# How many wafers to tell two liners apart

**Student:** I have copper lines with a Ta liner and copper lines with a Co liner. I want to know whether the mean line resistance differs. Why not measure a few of each and compare the averages?

**Lecturer:** Because "a few" has to follow from the shift you want to find and the two error rates you accept. Here are the premises. Each liner gets $n$ units, with one resistance value per unit. The values are independent and normal, with means $\mu_{\rm Ta}$ and $\mu_{\rm Co}$ and a common, known standard deviation $\sigma$. The shift is $\delta=\mu_{\rm Co}-\mu_{\rm Ta}$.

The conventions are these. $\Phi$ is the standard normal distribution function, and $z_p$ is its $p$-quantile, so $\Phi(z_p)=p$ and $z_{1-p}=-z_p$. The size $\alpha$ is the probability of declaring a shift when $\delta=0$. The power $1-\beta$ is the probability of declaring one when the shift is $\delta\neq0$.

## Problem 1: the noise in the difference

*Find the distribution of $D=\bar R_{\rm Co}-\bar R_{\rm Ta}$, the difference of the two group averages.*

**Solution.**

**Lecturer:** An average of $n$ independent normal values is normal with variance $\sigma^2/n$. A linear combination of independent normal variables is normal too, so $D$ is normal with mean $\delta$.

**Student:** We subtract the averages. Shouldn't their noise subtract as well?

**Lecturer:** Write out the variance:

$$\operatorname{Var}D=\operatorname{Var}\bar R_{\rm Co}+(-1)^2\operatorname{Var}\bar R_{\rm Ta}-2\operatorname{Cov}(\bar R_{\rm Co},\bar R_{\rm Ta}).$$

The minus sign is squared in the second term, and independence makes the covariance zero. Hence

$$D\sim N\!\left(\delta,\ \frac{2\sigma^2}{n}\right).$$

**Student:** And if $\mu_{\rm Ta}$ were a known number?

**Lecturer:** Then you would subtract a constant, and the variance would be $\sigma^2/n$. The factor 2 is the price of estimating both means.

## Problem 2: the threshold

*A shift of either sign is to be declared when $|D|$ is large. Find the threshold that gives size $\alpha$.*

**Solution.**

**Lecturer:** Divide $D$ by its standard deviation:

$$Z=\frac{D}{\sigma\sqrt{2/n}}.$$

For $\delta=0$ this is standard normal. Declare a shift when $|Z|>c$. The two tails have equal probability, so

$$P(|Z|>c)=2\,[1-\Phi(c)]=\alpha
\quad\Longrightarrow\quad c=z_{1-\alpha/2}.$$

For $\alpha=$ 0.05 the threshold is $c=$ 1.960.

**Student:** Suppose I look at the data first and see that the Co average is lower. Then the upper tail no longer concerns me. May I use the smaller threshold $z_{1-\alpha}$, which is 1.645?

**Lecturer:** Follow that rule through. If $D$ is negative you test the lower side, and if it is positive you test the upper side. Together you declare a shift whenever $|Z|>z_{1-\alpha}$. For $\alpha<1/2$ that event has probability $2\alpha$ when $\delta=0$, here 0.1. Choosing the side from the data has doubled the false alarms.

## Problem 3: the power

*Find the probability of declaring a shift when the true shift is $\delta$, and show that it grows with $|\delta|$ and with $n$.*

**Solution.**

**Lecturer:** A shift moves the centre of $Z$ and leaves its variance at 1:

$$Z\sim N(\theta,1),\qquad \theta=\frac{\delta}{\sigma}\sqrt{\frac n2}.$$

The two rejection regions contribute

$$P(Z>c)=\Phi(\theta-c),\qquad P(Z<-c)=\Phi(-\theta-c),$$

and the power is their sum:

$$\Pi(\theta)=\Phi(\theta-c)+\Phi(-\theta-c).$$

**Student:** Your formula has a preferred direction. What if Co lowers the resistance?

**Lecturer:** Replace $\theta$ by $-\theta$. The two terms change places and the sum stays the same, so we may take $\theta>0$ from here on.

**Student:** As $\theta$ grows, the first term rises but the second falls. How do you know the sum rises?

**Lecturer:** Differentiate. The derivative of $\Phi$ is the normal density, so

$$\frac{d\Pi}{d\theta}=\frac{e^{-(\theta-c)^2/2}-e^{-(\theta+c)^2/2}}{\sqrt{2\pi}}
=\sqrt{\frac2\pi}\;e^{-(\theta^2+c^2)/2}\,\sinh(c\,\theta).$$

This is positive for $\theta>0$ and $c>0$. Since $\theta$ increases with $|\delta|$ and with $n$, so does the power. At $\theta=0$ the formula returns $2\Phi(-c)=\alpha$, as it must.

## Problem 4: the sample size

*Neglect the far rejection tail, the one on the side opposite to the true shift. Find the $n$ that gives power $1-\beta$.*

**Solution.**

**Lecturer:** For $\theta>0$ the far tail is $\Phi(-\theta-c)$. Without it the requirement reads

$$\Phi(\theta-c)=1-\beta
\quad\Longrightarrow\quad
\theta=z_{1-\alpha/2}+z_{1-\beta}.$$

A positive $\theta$ requires $1-\beta>\alpha/2$. Insert $\theta=(|\delta|/\sigma)\sqrt{n/2}$, square, and solve for $n$:

$$\boxed{\,n=\frac{2\sigma^2\,(z_{1-\alpha/2}+z_{1-\beta})^2}{\delta^2}\,}$$

This is the number of units in **each** group. The two groups together need $2n$. A fractional result is rounded up.

**Student:** The test is two-sided. Why is $\alpha$ halved and $\beta$ not?

**Lecturer:** A false alarm can happen in two tails, and they share $\alpha$. With a positive shift and the far tail neglected, a miss is the single event $Z\le c$. Its probability is the area of one tail, and that area is $\beta$. If you put $z_{1-\beta/2}$ into the formula, you would be planning for a miss probability of $\beta/2$.

**Student:** Then what does it cost to look for half the shift?

**Lecturer:** The shift enters as $1/\delta^2$, so half the shift needs four times the unrounded $n$.

## Problem 5: the neglected tail

*Does neglecting the far tail make the plan too small? Find the error in the power.*

**Solution.**

**Student:** You threw away part of the probability. I would expect the plan to miss its target.

**Lecturer:** Put the $\theta$ of Problem 4 back into the full power:

$$\Pi=(1-\beta)+\Phi\!\left(-2z_{1-\alpha/2}-z_{1-\beta}\right).$$

The extra term is positive, so the full power lies above the target. Rounding $n$ up raises it further, by Problem 3.

**Student:** How large is the extra term?

**Lecturer:** If the target power is at least $1/2$, then $z_{1-\beta}\ge0$ and the term is at most $\Phi(-2z_{1-\alpha/2})$. For $\alpha=$ 0.05 this bound is 4.4 × 10⁻⁵. For a target power of 0.9 the term itself is 9.9 × 10⁻⁸.

**Student:** So I could get by with a slightly smaller $n$?

**Lecturer:** With a slightly smaller real number, yes. Whether the integer changes has to be checked by computing the full power at $n-1$. We'll do that for your liners.

## Problem 6: what counts as a unit

*On each wafer, $m$ lines are measured. The resistance of line $j$ on wafer $i$ is*

$$R_{ij}=\mu+W_i+E_{ij},$$

*where $\mu$ is the mean for the liner on that wafer. The wafer offsets $W_i\sim N(0,\sigma_w^2)$ and the line deviations $E_{ij}\sim N(0,\sigma_\ell^2)$ are all independent, and their variances are the same for both liners. Find the $\sigma$ that belongs in the sample-size formula.*

**Solution.**

**Student:** I would take each line as a unit. Its variance is $\sigma_w^2+\sigma_\ell^2$, and I get $m$ units from every wafer.

**Lecturer:** The formula assumed independent units. Two lines on the same wafer share $W_i$, so their covariance is $\sigma_w^2$. For $\sigma_w>0$ they are not independent. Take the wafer average as the unit instead:

$$\bar R_i=\mu+W_i+\frac1m\sum_{j=1}^m E_{ij},
\qquad
\sigma^2=\operatorname{Var}\bar R_i=\sigma_w^2+\frac{\sigma_\ell^2}{m}.$$

Averages from different wafers are independent and normal, so Problems 1 to 5 apply with $n$ counting wafers per liner.

**Student:** The average over all lines is the same number either way. Does the bookkeeping matter?

**Lecturer:** The average is the same, but the variance you assign to it is not. For $n$ wafers with $m$ lines each,

$$\text{true: }\ \operatorname{Var}D=\frac{2\,(m\sigma_w^2+\sigma_\ell^2)}{nm},
\qquad
\text{lines taken as independent: }\ \frac{2\,(\sigma_w^2+\sigma_\ell^2)}{nm}.$$

For $m>1$ and $\sigma_w>0$ the second is too small. The threshold on $|D|$ then shrinks by the factor

$$\rho=\sqrt{\frac{\sigma_w^2+\sigma_\ell^2}{m\sigma_w^2+\sigma_\ell^2}},$$

and the size that results is $2\Phi(-\rho\,z_{1-\alpha/2})$, which exceeds $\alpha$.

## Problem 7: Ta liner against Co liner

*Model copper test lines of one fixed geometry carry either a Ta or a Co liner, with one liner type per wafer. The assumed standard deviations are $\sigma_w=$ 1.2 Ω between wafers and $\sigma_\ell=$ 2.0 Ω between lines on a wafer. On each wafer, 9 lines are measured. A shift of $|\delta|=$ 1.5 Ω in the mean resistance is to be found with size 0.05 and power 0.9. How many wafers does each liner need?*

**Solution.**

**Lecturer:** Start with the standard deviation of a wafer average:

$$\sigma=\sqrt{\sigma_w^2+\sigma_\ell^2/m}.$$

It is 1.37 Ω. The quantiles are $z_{1-\alpha/2}=$ 1.960 and $z_{1-\beta}=$ 1.282. The boxed formula gives $n=$ 17.6, which rounds up to **18 wafers per liner**, or 36 wafers in all.

**Student:** Now the check you promised. Would one wafer fewer per liner do?

**Lecturer:** Use the full power of Problem 3, with both tails:

| Wafers per liner | Full power at the planned shift |
|---|---|
| 17 | 0.890 |
| 18 | 0.906 |

The first row falls short of the target and the second meets it. Since the power rises with $n$, 18 is the smallest number that works in this model.

**Student:** My own count was cheaper. I treated the lines as independent units and needed 51 lines per liner. At 9 lines per wafer, that is 6 wafers.

**Lecturer:** Work out what that plan does. The threshold factor is $\rho=$ 0.566, so with no shift at all you would declare one with probability 0.267, instead of the intended 0.05. If you repair the threshold and keep 6 wafers per liner, the size is right again, but the power at the planned shift is 0.473.

**Student:** Then I'll keep the wafers few and measure many more lines on each.

**Lecturer:** More lines reduce $\sigma_\ell^2/m$ and leave $\sigma_w^2$ untouched. For every finite $m$ the formula therefore gives

$$n>\frac{2\sigma_w^2\,(z_{1-\alpha/2}+z_{1-\beta})^2}{\delta^2}.$$

The right-hand side is 13.4 here. However many lines you measure, the formula asks for at least 14 wafers per liner.

**Student:** Suppose I run the 18 wafers per liner and the test declares no shift. May I report that the liners have equal mean resistance?

**Lecturer:** No. Take a true shift of half the planned size. The power is then 0.374, so the test stays silent with probability 0.626 although the means differ. To find that smaller shift with the original power, the formula asks for 71 wafers per liner.

Compare 6, 18 and 71 wafers per liner by their full power as the true shift varies, with the size held at 0.05 and the standard deviation of a wafer average at 1.37 Ω. All three curves start at the size when there is no shift, but 71 wafers reach the target power just below half the planned shift, 18 just below the planned shift, and 6 only well beyond it.

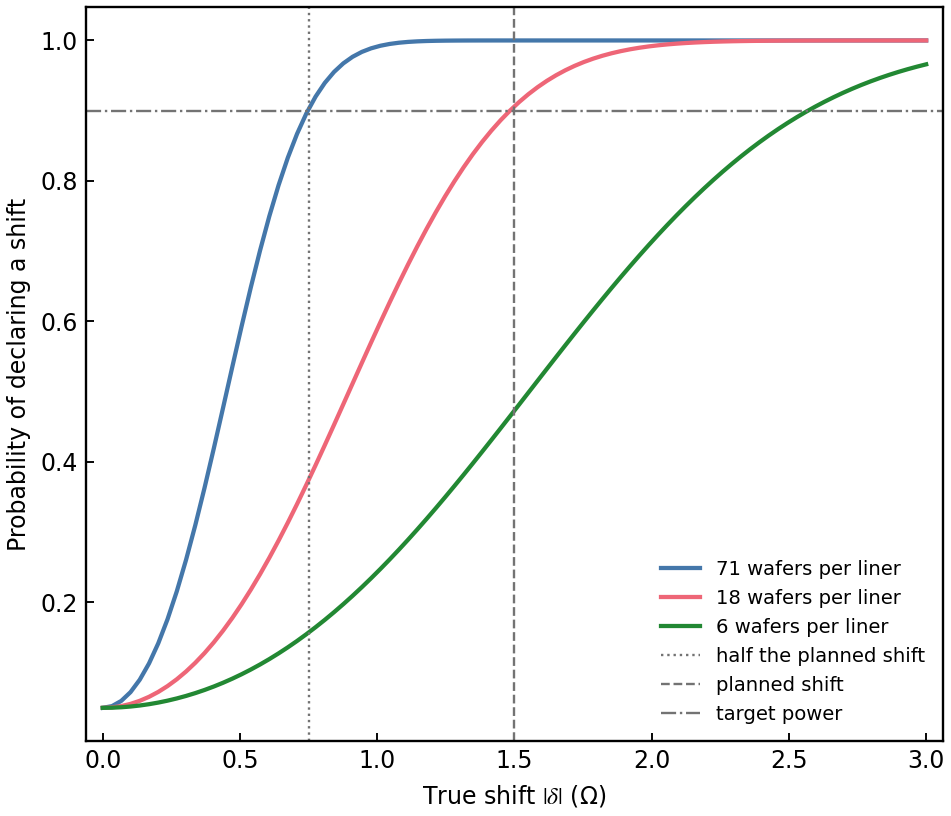

**Student:** So the plan has to name the shift, both error rates and the independent unit before the first wafer is measured.

**Lecturer:** Yes, and each of them has its place in the result:

$$n_{\rm wafers\ per\ liner}=\left\lceil\frac{2\,(\sigma_w^2+\sigma_\ell^2/m)\,(z_{1-\alpha/2}+z_{1-\beta})^2}{\delta^2}\right\rceil,$$

where $\lceil\cdot\rceil$ means rounding up. The premises are normal, independent wafer averages, equal numbers of wafers, and known variances common to both liners.